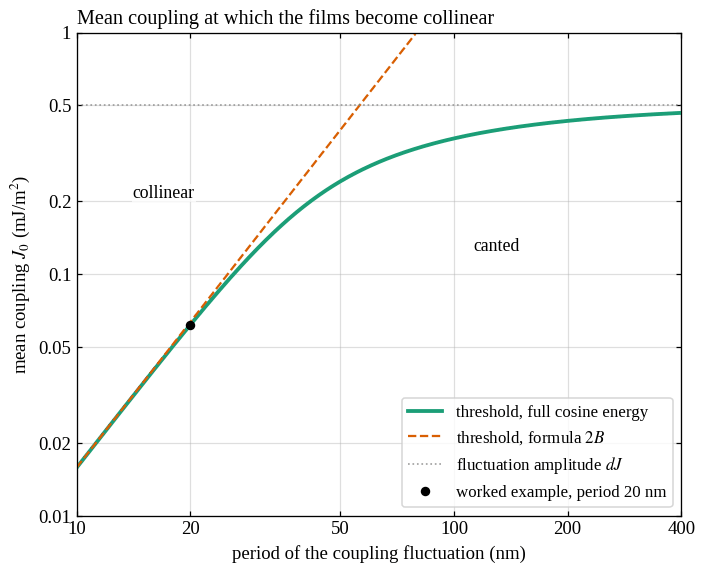

Two 1 nm ferromagnetic films are modelled with exchange and an interlayer coupling $J_0+dJ\cos(qx)$ only. Magnetometry could find the mean coupling at which canting ends; spin-wave spectroscopy could find the exchange stiffness $A$. The dashed line is $2B=dJ^2/(2Atq^2)$, with $t$ the thickness of each film and $q=2\pi/\text{period}$. Use its crossing with the dotted line to decide which $A$ the spectroscopy should give.

A. 10 pJ/m
B. 20 pJ/m
C. 40 pJ/m
D. 90 pJ/m

**Answer: B.** At the crossing $2B=dJ$, so $Atq^2=dJ/2$ and

$$A=\frac{dJ\,P^2}{8\pi^2t}.$$

The crossing period $P$ is about 56 nm, which gives 20 pJ/m. The small-angle formula is no longer accurate there, but its extended line still encodes the stiffness.

- **A** takes the dashed line for $B$ instead of $2B$, which halves $A$.
- **C** sets $Atq^2=dJ$ at the crossing, twice the correct exchange scale.
- **D** results from putting the solid curve's height at 100 nm into the small-angle formula. That curve has bent over for another reason: once $J_0$ exceeds $dJ$, the coupling favours parallel moments everywhere, so the threshold cannot pass the dotted line. The formula mistakes this ceiling for stiffer films.